\section{Thermoelectric efficiency with broken time-reversal symmetry}

\subsection{Premises and conventions}

A conductor joins a hot contact with temperature $T_h$ and electrochemical potential $\mu_h$ to a cold contact with temperature $T_c<T_h$ and electrochemical potential $\mu_c$. A static magnetic field $\mathbf B$ acts on the conductor. The state is steady, and no other body exchanges net particles or net energy with the conductor. Electrons carry the charge $-e$ with $e>0$. Currents count as positive from hot to cold: $J_1$ is the number of electrons per unit time, and $J_E$ is the energy current.

The heat current leaving the hot contact is $J_2=J_E-\mu_hJ_1$. The heat current entering the cold contact is
\begin{equation}
J_c=J_E-\mu_cJ_1=J_2+(\mu_h-\mu_c)J_1 .
\label{eq:cold}
\end{equation}
Energy conservation gives the delivered electrical power as the difference of the two heat currents,
\begin{equation}
P=J_2-J_c=(\mu_c-\mu_h)J_1 .
\label{eq:power}
\end{equation}
The conductor stores no entropy in the steady state, so the total entropy grows at the rate $\dot S=J_c/T_c-J_2/T_h$. Inserting \eqref{eq:cold} yields
\begin{equation}
\dot S=J_1X_1+J_2X_2,\qquad
X_1=\frac{\mu_h-\mu_c}{T_c},\qquad
X_2=\frac1{T_c}-\frac1{T_h}.
\label{eq:entropy}
\end{equation}
With the Carnot efficiency $\eta_C=1-T_c/T_h$, these definitions imply
\begin{equation}
\eta_C=T_cX_2,\qquad P=-T_cX_1J_1,\qquad
\eta=\frac{P}{J_2}=-\frac{T_cX_1J_1}{J_2}.
\label{eq:eta}
\end{equation}
The efficiency $\eta$ refers to operation as a heat engine, with $P>0$ and $J_2>0$.

Three physical premises enter.

\begin{enumerate}
\item The currents are linear in the forces:
\begin{equation}
J_1=L_{11}X_1+L_{12}X_2,\qquad J_2=L_{21}X_1+L_{22}X_2 .
\label{eq:linear}
\end{equation}
The coefficients belong to the equilibrium state at $T_c$ and $\mu_c$, and they depend on $\mathbf B$.
\item The microscopic dynamics is invariant under joint reversal of time and field. The Onsager--Casimir relations then read $L_{ij}(\mathbf B)=L_{ji}(-\mathbf B)$.
\item The second law holds: $\dot S\ge0$ for every pair $(X_1,X_2)$.
\end{enumerate}

We further take $L_{11}>0$, $L_{22}>0$, $L_{12}\ne0$, $L_{21}\ne0$ and $\det L=L_{11}L_{22}-L_{12}L_{21}>0$. Coefficients without an argument belong to $+\mathbf B$. The two dimensionless parameters of the problem are
\begin{equation}
x=\frac{L_{12}}{L_{21}},\qquad y=\frac{L_{12}L_{21}}{\det L}.
\label{eq:xy}
\end{equation}
They have the same sign, and $1+y=L_{11}L_{22}/\det L>0$.

\subsection{Expression through transport coefficients}

At equal temperatures, $X_2=0$ and $J_1=L_{11}(\mu_h-\mu_c)/T_c$. The electric current is $-eJ_1$, and the voltage is $V_h-V_c=-(\mu_h-\mu_c)/e$. Their ratio is the electrical conductance
\begin{equation}
G=\frac{e^2L_{11}}{T_c}.
\label{eq:G}
\end{equation}
The Seebeck coefficient is defined at $J_1=0$ by $S=-(V_h-V_c)/(T_h-T_c)$ in the limit of a small temperature difference. Zero particle current requires $X_1=-L_{12}X_2/L_{11}$, and to first order $X_2=(T_h-T_c)/T_c^2$. Hence
\begin{equation}
S(\mathbf B)=-\frac{L_{12}}{eT_cL_{11}},\qquad
S(-\mathbf B)=-\frac{L_{21}}{eT_cL_{11}} .
\label{eq:S}
\end{equation}
The second expression uses $L_{12}(-\mathbf B)=L_{21}(\mathbf B)$ and $L_{11}(-\mathbf B)=L_{11}(\mathbf B)$. Division gives $x=S(\mathbf B)/S(-\mathbf B)$, so $x\neq1$ expresses a Seebeck coefficient that changes when the field is reversed.

The thermal conductance $K$ is the ratio $J_2/(T_h-T_c)$ at $J_1=0$, in the same limit. Inserting the open-circuit value of $X_1$ into $J_2$ gives
\begin{equation}
K=\frac1{T_c^2}\left(L_{22}-\frac{L_{12}L_{21}}{L_{11}}\right)=\frac{\det L}{L_{11}T_c^2}.
\label{eq:K}
\end{equation}
Equations \eqref{eq:G}--\eqref{eq:K} turn the definition of $y$ into
\begin{equation}
y=\frac{G\,T_c\,S(\mathbf B)\,S(-\mathbf B)}{K}.
\label{eq:ytransport}
\end{equation}

\subsection{What the second law demands}

Inserting \eqref{eq:linear} into \eqref{eq:entropy} and completing the square gives
\begin{equation}
\dot S=L_{11}\left(X_1+\frac{L_{12}+L_{21}}{2L_{11}}X_2\right)^2
+\left[L_{22}-\frac{(L_{12}+L_{21})^2}{4L_{11}}\right]X_2^2 .
\label{eq:square}
\end{equation}
For any $X_2$, the first term vanishes at a suitable $X_1$. The second law therefore requires the square bracket to be non-negative, and since $L_{11}>0$ this is also sufficient:
\begin{equation}
L_{11}L_{22}\ge\frac{(L_{12}+L_{21})^2}{4}.
\label{eq:second}
\end{equation}
Subtracting $L_{12}L_{21}$ from both sides yields
\begin{equation}
\det L\ge\frac{(L_{12}-L_{21})^2}{4}.
\label{eq:det}
\end{equation}
It is useful to measure how closely this inequality is saturated by
\begin{equation}
\theta=\frac{(L_{12}-L_{21})^2}{4\det L}
=\frac{G\,T_c\,[S(\mathbf B)-S(-\mathbf B)]^2}{4K},\qquad 0\le\theta\le1 .
\label{eq:theta}
\end{equation}
For $x\ne1$, multiplying and dividing $y$ by $(L_{12}-L_{21})^2/4$ gives
\begin{equation}
y=\theta\,h(x),\qquad
h(x)=\frac{4L_{12}L_{21}}{(L_{12}-L_{21})^2}=\frac{4x}{(x-1)^2}.
\label{eq:h}
\end{equation}
Thus $0<y\le h(x)$ for positive $x\ne1$, and $h(x)\le y<0$ for negative $x$. At $x=1$ the inequality \eqref{eq:det} places no upper limit on $y$.

\subsection{Efficiency at maximum power}

The temperatures are held fixed, and $X_1$ is varied through the load. We write
\begin{equation}
X_1=-\xi\,\frac{L_{12}}{L_{11}}X_2,
\label{eq:xi}
\end{equation}
where $\xi=0$ is the short circuit and $\xi=1$ the open circuit. The linear laws give
\begin{align}
J_1&=(1-\xi)L_{12}X_2, \label{eq:J1}\\
J_2&=\frac{L_{11}L_{22}-\xi L_{12}L_{21}}{L_{11}}X_2
=\frac{\det L}{L_{11}}\,[1+y(1-\xi)]\,X_2 . \label{eq:J2}
\end{align}
The power follows from \eqref{eq:eta}:
\begin{equation}
P=\frac{T_cL_{12}^2X_2^2}{L_{11}}\,\xi(1-\xi).
\label{eq:Pxi}
\end{equation}
It is positive precisely for $0<\xi<1$. In this interval the heat current is positive too, because $1+y(1-\xi)=\xi+(1-\xi)(1+y)>0$.

Since $L_{12}^2=x\,L_{12}L_{21}=xy\det L$, the ratio of \eqref{eq:Pxi} to \eqref{eq:J2} is
\begin{equation}
\frac{\eta}{\eta_C}=xy\,\frac{\xi(1-\xi)}{1+y(1-\xi)} .
\label{eq:etaxi}
\end{equation}
The parabola \eqref{eq:Pxi} has its maximum at $\xi=1/2$, where
\begin{equation}
P_{\max}=\frac{T_cL_{12}^2X_2^2}{4L_{11}}
=\frac{G\,S(\mathbf B)^2\,(T_c\eta_C)^2}{4}.
\label{eq:Pmax}
\end{equation}
At the same point, \eqref{eq:etaxi} becomes
\begin{equation}
\eta(P_{\max})=\eta_C\,xy\,\frac{1/4}{1+y/2}
=\eta_C\,\frac{xy}{4+2y}.
\label{eq:etaP}
\end{equation}

\subsection{Maximum efficiency}

Set $r=\sqrt{1+y}>0$. Differentiating \eqref{eq:etaxi} with respect to $\xi$ and clearing the positive denominator gives the stationarity condition
\begin{equation}
(1-2\xi)(1+y-y\xi)+y\xi(1-\xi)
=y\xi^2-2(1+y)\xi+(1+y)=0 .
\label{eq:stationary}
\end{equation}
With $y=(r-1)(r+1)$, its roots are $\xi=r/(r+1)$ and $\xi=r/(r-1)$. The first lies between 0 and 1. The second is larger than 1 for $r>1$ and negative for $r<1$, so it lies outside the engine range. The efficiency vanishes at $\xi=0$ and $\xi=1$ and is positive between them, because $xy=L_{12}^2/\det L>0$. The first root is therefore the maximum. There $\xi(1-\xi)=r/(r+1)^2$ and $1+y(1-\xi)=1+(r-1)=r$, so
\begin{equation}
\eta_{\max}=\eta_C\,\frac{xy}{(r+1)^2}
=\eta_C\,x\,\frac{\sqrt{y+1}-1}{\sqrt{y+1}+1}.
\label{eq:etamax}
\end{equation}

\subsection{Bounds at fixed asymmetry}

At fixed $x$, the derivative of \eqref{eq:etaP} is
\begin{equation}
\frac{\partial}{\partial y}\,\frac{xy}{4+2y}=\frac{4x}{(4+2y)^2},
\label{eq:monotone}
\end{equation}
which has the sign of $x$. For positive $x$ the efficiency at maximum power grows as $y$ rises from 0 towards $h(x)$. For negative $x$ it grows as $y$ falls from 0 towards $h(x)$. In both cases the edge $y=h(x)$ gives the largest value:
\begin{equation}
\frac{\eta(P_{\max})}{\eta_C}\le
\frac{4x^2/(x-1)^2}{4+8x/(x-1)^2}
=\frac{4x^2}{4(x-1)^2+8x}
=\frac{x^2}{x^2+1}.
\label{eq:bound}
\end{equation}
At $x=1$ the value $1/2$ is approached for $y\to\infty$, in agreement with \eqref{eq:bound}. At $x=-1$ the edge is $y=-1$, which the premise $L_{22}>0$ allows to be approached but not reached.

The maximum efficiency is treated in the same way. The derivative of $x(r-1)/(r+1)$ with respect to $r$ is $2x/(r+1)^2$, so the edge is again the most favourable point. There
\begin{equation}
1+h(x)=\frac{(x+1)^2}{(x-1)^2},\qquad r=\left|\frac{x+1}{x-1}\right| .
\label{eq:redge}
\end{equation}
Insertion into \eqref{eq:etamax} gives
\begin{equation}
\frac{\eta_{\max}}{\eta_C}\le
\begin{cases}
x^2, & |x|\le1,\\
1, & |x|\ge1 .
\end{cases}
\label{eq:boundmax}
\end{equation}
For $|x|>1$, the edge value of $r$ corresponds to $\xi=r/(r+1)=(x+1)/(2x)$. The power at this load is
\begin{equation}
\frac{P}{P_{\max}}=4\xi(1-\xi)=1-\frac1{x^2}>0 .
\label{eq:finite}
\end{equation}
The three premises thus do not exclude Carnot efficiency at nonzero power. This is a statement about the matrices $L$ that they admit. The derivation does not construct a conductor whose matrix lies on the edge.

\subsection{Strong asymmetry and the Curzon--Ahlborn value}

The Curzon--Ahlborn value is $\eta_{CA}=1-\sqrt{T_c/T_h}$. Its expansion in the Carnot efficiency is
\begin{equation}
\eta_{CA}=1-\sqrt{1-\eta_C}=\frac{\eta_C}{2}+\frac{\eta_C^2}{8}+O(\eta_C^3).
\label{eq:CA}
\end{equation}
The leading term $\eta_C/2$ is the upper limit of \eqref{eq:etaP} at $x=1$. For $x\ne1$, inserting $y=\theta h(x)$ into \eqref{eq:etaP} gives
\begin{equation}
\frac{\eta(P_{\max})}{\eta_C}=\frac{\theta x^2}{(x-1)^2+2\theta x}.
\label{eq:thetaform}
\end{equation}
For $x>1$, this exceeds $1/2$ when $2\theta x^2>(x-1)^2+2\theta x$. Dividing by the positive factor $2x(x-1)$ gives the condition
\begin{equation}
\theta>\frac12\left(1-\frac1x\right).
\label{eq:threshold}
\end{equation}

Now let $x\to\infty$ at fixed $\theta>0$. Then $xy=4\theta x^2/(x-1)^2\to4\theta$ while $y\to0$. Equations \eqref{eq:etaP} and \eqref{eq:etamax} have the common limit
\begin{equation}
\frac{\eta(P_{\max})}{\eta_C}\to\theta,\qquad
\frac{\eta_{\max}}{\eta_C}\to\theta .
\label{eq:limit}
\end{equation}
The two coincide because the load-dependent term $y(1-\xi)$ in \eqref{eq:J2} disappears. The heat current no longer depends on the load, so power and efficiency peak at the same $\xi=1/2$. In this limit the efficiency at maximum power lies above $\eta_C/2$ for $\theta>1/2$, and it reaches $\eta_C$ at $\theta=1$.

The plot below shows the efficiency at maximum power \eqref{eq:thetaform} against positive $x$ for four fixed values of $\theta$, with the value at $x=1$ understood as the limit $x\to1$. All curves cross $\eta_C/2$ there and approach $\theta\eta_C$ at large $x$. For $\theta=1/4$ the efficiency falls below $\eta_C/2$ again at $x=2$, whereas for $\theta\ge1/2$ it stays above this value for all $x>1$.

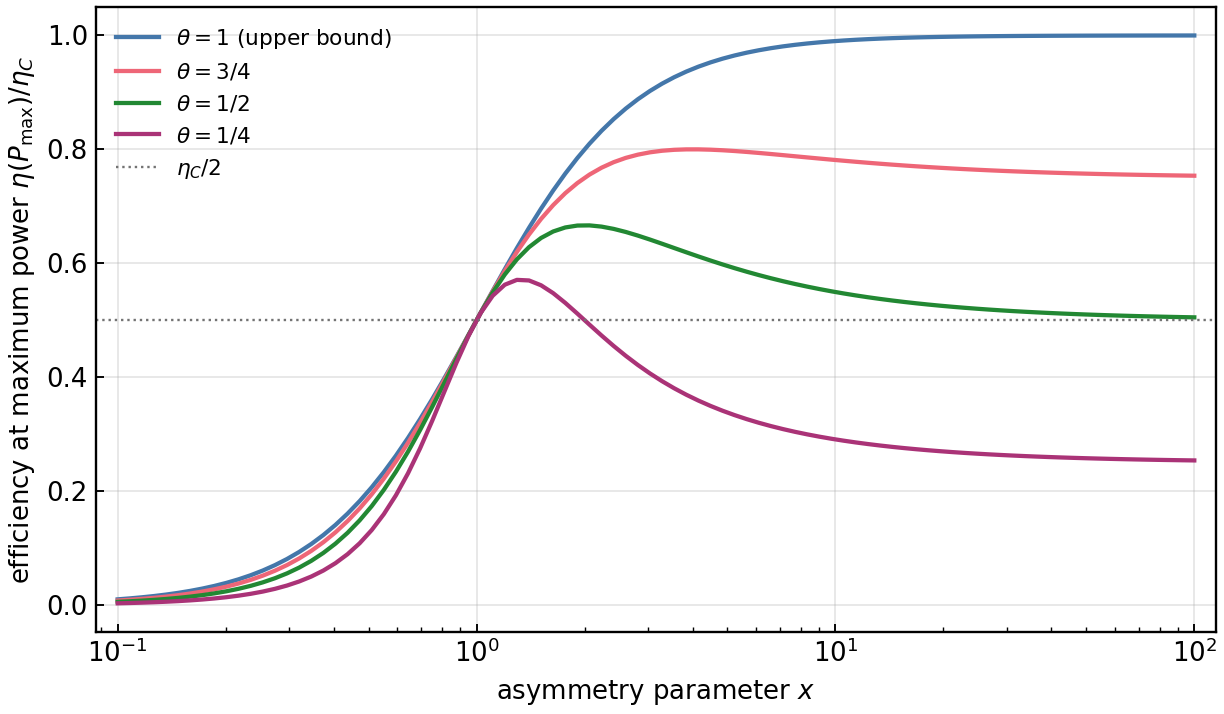

\subsection{Numerical illustration}

Consider a model doped-semiconductor conductor between contacts at $T_h=306$~K and $T_c=300$~K. Its transport coefficients are assumed: $G=1$~mS, $K=20$~nW/K, $S(\mathbf B)=-0.5$~mV/K and $S(-\mathbf B)=-0.025$~mV/K. The linear laws are assumed to hold for the applied forces. The parameters of the model are then
\begin{equation}
x=20,\qquad y=0.188,\qquad h(x)=0.222,\qquad \theta=0.846.
\label{eq:numbers}
\end{equation}
The value of $\theta$ is below 1, so the second law is respected. It is above the threshold 0.475 from \eqref{eq:threshold}.

The Carnot efficiency is 1.96\,\%, and the Curzon--Ahlborn value is 0.985\,\%. Equation \eqref{eq:etaP} gives
\begin{equation}
\eta(P_{\max})=1.68\,\%,\qquad
\frac{\eta(P_{\max})}{\eta_C}=0.857,
\label{eq:result}
\end{equation}
which exceeds the Curzon--Ahlborn value by a factor of 1.71. The bound \eqref{eq:bound} permits a ratio $\eta(P_{\max})/\eta_C$ of up to 0.9975 at this $x$. The maximum efficiency from \eqref{eq:etamax} is 1.68\,\%, or 0.859 of the Carnot efficiency. The strongly asymmetric limit \eqref{eq:limit} would give the ratio $\theta=0.846$ for both.

At maximum power the model delivers 2.16~nW and draws 129~nW of heat from the hot contact. Reversing the field replaces $x$ by $1/x$ and leaves $y$ unchanged. The efficiency at maximum power then falls to 0.00420\,\%, below the Curzon--Ahlborn value.